# The force-field law for solar modulation of cosmic-ray primaries

## Conventions and premises

I consider nuclei of charge $Ze>0$ and mass number $A$. I write $T$ for the kinetic energy per nucleon and $m$ for the rest energy per nucleon, both in energy units. The total energy $E$, the momentum $p$ and the rigidity $P$, which is a voltage, obey

$$E=A(T+m),\qquad (pc)^2=E^2-(Am)^2=A^2\,T(T+2m),\qquad P=\frac{pc}{Ze}. \tag{1}$$

Differentiating the middle relation gives $c^2p\,dp=E\,dE$. The speed is $v=\beta c=pc^2/E$, so

$$dE=v\,dp=A\,dT. \tag{2}$$

Let $f(r,p)$ be the number of particles per unit volume of phase space, averaged over directions, at distance $r$ from the Sun and in the Sun's rest frame. Outward fluxes count as positive. My premises, which set the range of validity of the result, are these.

1. **Quasi-steady spherical transport.** The solar wind blows radially outward with speed $u(r)$ in the region $r<R$, which contains no source or sink of the nuclei. I drop all time derivatives.
2. **Diffusion in the wind.** Magnetic irregularities carried by the wind scatter the nuclei elastically in the wind's frame and keep them nearly isotropic. In that frame the flux follows Fick's law with a radial diffusion coefficient $\kappa(r,p)$. I work to first order in $u/v$ and in the anisotropy.
3. **No net streaming.** At each momentum the net radial flux is small compared with its diffusive and convective parts, and I set it to zero.
4. **Diffusion proportional to speed times rigidity.** I take $\kappa=k(r)\,\beta P$, with $k(r)>0$ the same for all species.
5. **Outer boundary.** At $r=R$ the distribution equals a prescribed function $f_{\rm out}(p)$.

## Step 1: the radial streaming

I write the net radial flux of particles with momenta in $dp$ as $4\pi p^2s\,dp$. By premise 2, diffusion contributes $-\kappa\,\partial_rf$ to $s$.

The convective part arises because a distribution that is isotropic in the wind is anisotropic in the Sun's frame. Let $\mu$ be the cosine of the angle between the momentum and the outward radius. To first order in $u$, the Lorentz transformation gives the energy in the wind's frame as $E'=E-up\mu$. By (2) the momentum there has magnitude $p'=p-up\mu/v$. Phase-space density is Lorentz invariant, so the isotropic part of the wind-frame distribution appears in the Sun's frame as

$$f(r,p')=f(r,p)-\frac{up\mu}{v}\,\partial_pf .$$

To get its flux I multiply by the radial velocity $v\mu$ and average over directions. The averages of $\mu$ and $\mu^2$ are $0$ and $1/3$, so the first term drops out and the second gives $-(up/3)\,\partial_pf$. The change of frame alters the diffusive part by a product of $u/v$ and the anisotropy, which is beyond the order I keep. Adding the two parts,

$$s=-\kappa\,\partial_rf-\frac{up}{3}\,\partial_pf. \tag{3}$$

For a distribution that falls with momentum, the convective term points outward. It can be balanced by inward diffusion if $f$ rises with $r$.

## Step 2: curves of constant density

Premise 3 turns (3) into a first-order equation:

$$\partial_rf+\frac{up}{3\kappa}\,\partial_pf=0. \tag{4}$$

Along any curve $p(r)$ in the $(r,p)$ plane, the total derivative of $f$ is $\partial_rf+(dp/dr)\,\partial_pf$. Comparison with (4) shows that $f$ is constant along the curves that satisfy

$$\frac{dp}{dr}=\frac{up}{3\kappa}. \tag{5}$$

I follow the curve through $(r,p)$ outward to the boundary and call its momentum there $p_{\rm out}$. Premise 5 then gives

$$f(r,p)=f_{\rm out}(p_{\rm out}). \tag{6}$$

The right side of (5) is positive, so $p_{\rm out}>p$.

## Step 3: the energy shift

I convert (5) to energy with (2), and insert premise 4 with $P=pc/(Ze)$:

$$\frac{dE}{dr}=v\,\frac{dp}{dr}=\beta c\,\frac{up}{3k\beta}\,\frac{Ze}{pc}=Ze\,\frac{u(r)}{3k(r)}.$$

Both the speed and the momentum have cancelled. The remaining function of $r$ integrates directly:

$$E_{\rm out}-E=Ze\,\phi(r),\qquad \phi(r)=\int_r^R\frac{u(x)}{3k(x)}\,dx. \tag{7}$$

Since $k$ has the dimension of a diffusion coefficient per volt, $\phi$ is a voltage, which I call the modulation potential. It is fixed by $u$ and $k$ and is independent of energy and species. Dividing (7) by $A$ gives the shift per nucleon:

$$T_{\rm out}=T+F,\qquad F=\frac{Z}{A}\,e\phi. \tag{8}$$

## Step 4: from density to intensity

I define the intensity $J$ as the number of nuclei per unit area, time, solid angle and kinetic energy per nucleon. The number per unit volume with momenta in $dp$ and directions in $d\Omega$ is $fp^2\,dp\,d\Omega$, and these particles cross a surface normal to their motion at speed $v$. Hence $J\,dT=vfp^2\,dp$. With (2) and then (1),

$$J=Ap^2f=\frac{A^3}{c^2}\,T(T+2m)\,f. \tag{9}$$

The same relation holds at the boundary, with $T+F$ in place of $T$. Equation (6) therefore says that $J/[T(T+2m)]$ has the same value at both ends of the curve. This is the force-field law:

$$\boxed{J(T)=J_{\rm out}(T+F)\,\frac{T(T+2m)}{(T+F)(T+F+2m)}} \tag{10}$$

The outer spectrum is read at the higher energy $T+F$ and multiplied by

$$K=\frac{T(T+2m)}{(T+F)(T+F+2m)}=\frac{p^2}{p_{\rm out}^2}<1 .$$

At $r=R$ the shift vanishes and (10) returns $J_{\rm out}$. The profiles $u(r)$ and $k(r)$ enter through the single integral $\phi$, so two winds with equal $\phi$ give the same spectrum.

## Step 5: a power-law outer spectrum

Suppose the outer intensity is a power of rigidity, $J_{\rm out}\propto P^{-\gamma}\propto[T(T+2m)]^{-\gamma/2}$, with $\gamma>0$. Then $J_{\rm out}(T+F)/J_{\rm out}(T)=K^{\gamma/2}$, and (10) gives the modulation factor at fixed energy:

$$M\equiv\frac{J(T)}{J_{\rm out}(T)}=K^{(\gamma+2)/2}. \tag{11}$$

The derivative of $\ln K$ with respect to $F$ at $F=0$ is $-2(T+m)/[T(T+2m)]$, so

$$\ln M=-(\gamma+2)\,\frac{(T+m)\,F}{T(T+2m)}+O(F^2).$$

For $T$ large compared with both $m$ and $F$, the fractional depression $1-M$ thus falls off as $(\gamma+2)F/T$.

## Step 6: a check on premise 3

Under premises 1 and 2, particle conservation is expressed by Parker's transport equation,

$$u\,\partial_rf=\frac1{r^2}\,\partial_r\!\left(r^2\kappa\,\partial_rf\right)+\frac{1}{3r^2}\,\partial_r\!\left(r^2u\right)p\,\partial_pf .$$

The divergence of (3) consists of the negatives of the two terms on the right, together with $-(up/3)\,\partial_r\partial_pf$. Replacing those two terms by $-u\,\partial_rf$ and collecting the momentum derivatives, I obtain

$$\frac1{r^2}\,\partial_r\!\left(r^2s\right)=-\frac{u}{3p^2}\,\partial_p\!\left(p^3\,\partial_rf\right). \tag{12}$$

I test premise 3 by putting the force-field solution into the right side of (12) and integrating for the streaming $s_1$ that it demands. With no source at the centre, $r^2s_1$ vanishes as $r\to0$.

For this check I take $u$ and $k$ constant and set $g=Zeu/(3k)$, so that $Ze\phi=g(R-r)$. The solution is $f=G\big(E+g(R-r)\big)$, where $G$ is $f_{\rm out}$ written as a function of total energy. Then $\partial_rf=-gG'$ and $\partial_pG'=vG''$, and the right side of (12) becomes $(ug/3)(3G'+pvG'')$.

Premise 4 gives $\kappa g=upv/3$, so each of the two balancing terms in (3) has the magnitude of $\kappa\,\partial_rf=-(upv/3)\,G'$. The relative streaming is therefore

$$\epsilon(r)\equiv\frac{s_1}{\kappa\,\partial_rf}=-\frac{g}{pv\,r^2\,G'}\int_0^r x^2\left(3G'+pv\,G''\right)dx. \tag{13}$$

The derivatives of $G$ are evaluated at $E+g(R-x)$ inside the integral and at $E+g(R-r)$ outside it. Premise 3 is self-consistent where $|\epsilon|\ll1$.

## Numerical illustration: 10 GeV protons at an equatorial site

For protons $Z=A=1$, $F=e\phi$ and $m$ = 0.938 GeV. At $T$ = 10 GeV, equation (1) gives a rigidity of 10.9 GV.

I assume a model with $\gamma$ = 2.7, constant $u$ and $k$, and a boundary at 100 times the radius $r_0$ of the Earth's orbit. For weak and strong modulation I assume $\phi(r_0)$ = 0.4 GV and 1.0 GV. In (13) this means $G\propto(E^2-m^2)^{-(\gamma+2)/2}$ and $g=e\phi(r_0)/(R-r_0)$. The results below belong to this model.

| Quantity | Weak modulation | Strong modulation |
|---|---|---|
| Outer energy $T+F$ (GeV) | 10.4 | 11 |
| Spectral factor $K^{\gamma/2}$ | 0.907 | 0.788 |
| Momentum factor $K$ | 0.930 | 0.838 |
| Modulation factor $M$ | 0.844 | 0.661 |
| $\epsilon(r_0)$ (%) | 0.031 | 0.069 |
| $\epsilon(R)$ (%) | 3.1 | 7.1 |

At both radii and for both potentials, the streaming demanded by (12) is less than a tenth of the terms that I balanced.

The depression of the intensity is deep at low energy and fades as $T$ rises, as the curves of $M$ from (11) show for protons with $\gamma$ = 2.7 and $\phi(r_0)$ = 0.4 GV and 1.0 GV. Keeping only the first order of $\ln M$ in $F$, as in Step 5, overstates the depression at low energy but comes close to the full result by the marked energy of 10 GeV. My check on premise 3 was made at that energy alone.

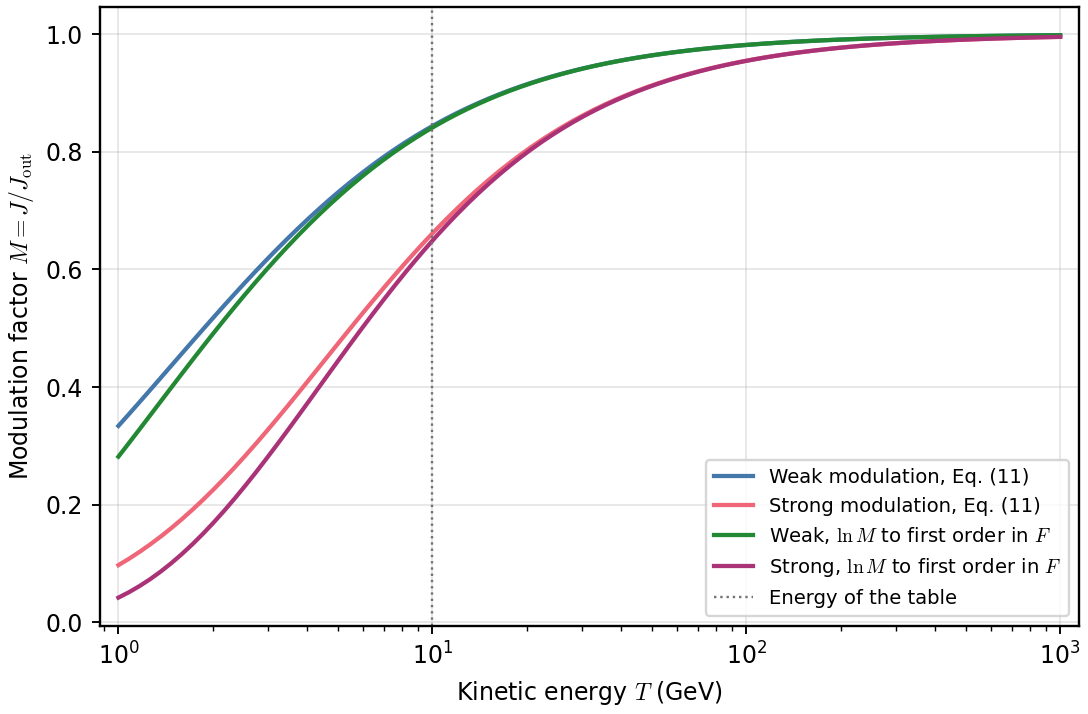

To reach the atmosphere, the protons must still cross the geomagnetic field. I model it as a static dipole whose equatorial field points north, with an assumed strength $B_0$ = 3.0 × 10⁻⁵ T at an assumed radius $a$ = 6400 km for the top of the atmosphere. Let $\omega$ be the angle between due west and the direction from which a proton comes. At the dipole's equator, Størmer's theorem excludes arrival from outside at rigidities below

$$P_c(\omega)=\frac{cB_0a}{\left(1+\sqrt{1+\cos\omega}\right)^2}.$$

This cutoff is 14.4 GV for vertical arrival and 9.88 GV on the western horizon. My protons lie between the two values. They are excluded from the vertical, and those that feed the cascade come from within 47° of the western horizon point, the angle at which $P_c=P$.

A static magnetic field conserves $p$, and by Liouville's theorem it conserves phase-space density along a trajectory. By (9), the intensity along each direction that connects to the outside is then the $J$ of (10). I hold the dipole and the atmosphere fixed and take the cascade to be linear in the primary intensity, so the open directions and the yield per proton cancel in a ratio between the two states of the wind. The contribution of a narrow band of primaries at 10 GeV to the secondary flux at the site therefore changes by the factor

$$\frac{J_{\rm strong}}{J_{\rm weak}}=\frac{M_{\rm strong}}{M_{\rm weak}},$$

which equals 0.784: a fall of 22% as the modulation potential rises from 0.4 GV to 1.0 GV.